# Dissociative adsorption with fixed and with mixing fragments

Langmuir's rate law for dissociative adsorption, $S=(1-\theta)^2$, describes fragments that are remixed at random after every adsorption event. Here $\theta$ is the fraction of occupied sites and $S$ is the sticking probability relative to the clean surface. The neighbouring limit has fragments that stay where they land, as immobile dimers. Both are solved here for a long, initially empty chain, with equal attempt rates on all neighbouring pairs, no desorption and no interactions beyond site blocking.

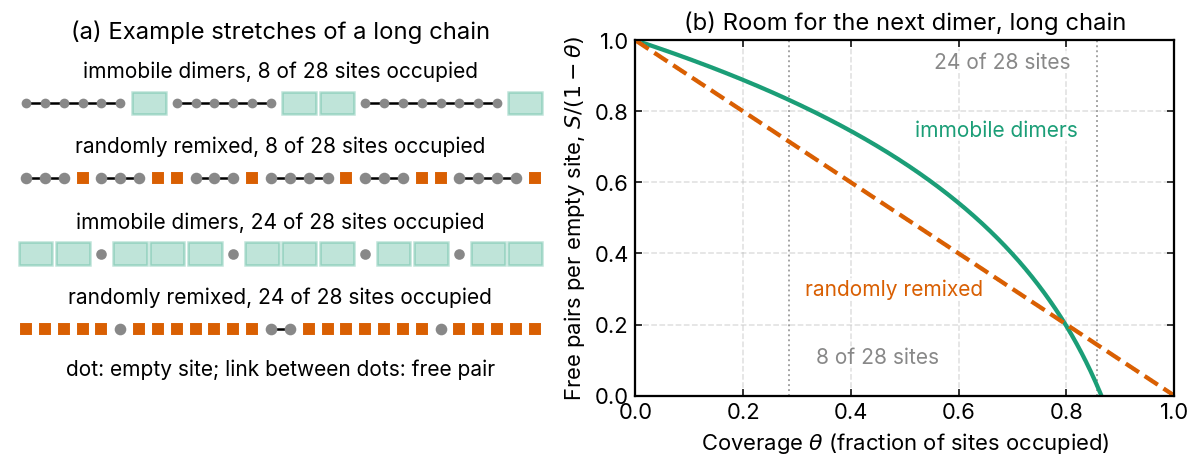

**What carries over.** A molecule needs two adjacent empty sites in either limit, so $S$ is the fraction of empty sites, $1-\theta$, times the height of the curve in (b). That height measures how the empty sites are grouped. In (a), a gap of $n$ dots has $n-1$ links, so every gap costs one pair. Count the gaps in the top two rows and subtract each count from the 20 empty sites: the same coverage leaves different numbers of landing places.

For the long chain, this counting turns the vertical axis into a ruler for gaps:

$$\text{mean gap length}=\frac{1}{1-\text{height}}$$

At half coverage, the green curve stands near 0.65, giving gaps of about 2.9 sites. The orange line gives exactly 2. Where the curves cross, the mean gap is only about 1.25 sites in both layers.

**What changes.** At low coverage, an intact dimer interrupts the empty chain once, while two separated fragments interrupt it twice. This is why the orange line starts down twice as steeply. Near saturation, mixing has the opposite effect. The lower two rows of (a) have four empty sites each, but only one row has a link. Mixing can bring single vacancies together; without motion, a single vacancy is lost for good.

**Which limit fills better?** It depends on the target coverage, for the same attempt rate per pair.

- **Up to the crossing, fixed fragments win.** Their sticking is higher at every coverage on the way, so they also reach the crossing coverage first.
- **Just beyond it, they are still ahead in time,** although they now stick less well. The lead was built up earlier and takes a while to lose.
- **Close to the foot of the green curve and beyond, mixing wins.** Fixed fragments approach that coverage only as time goes to infinity, so the mixing layer must overtake them before it. Any target further right is open to the mixing layer alone.

An uptake measurement that stops at half coverage would therefore rank the two layers in the opposite order from their final capacity. Sticking above $(1-\theta)^2$ early on is fully compatible with a layer that later jams.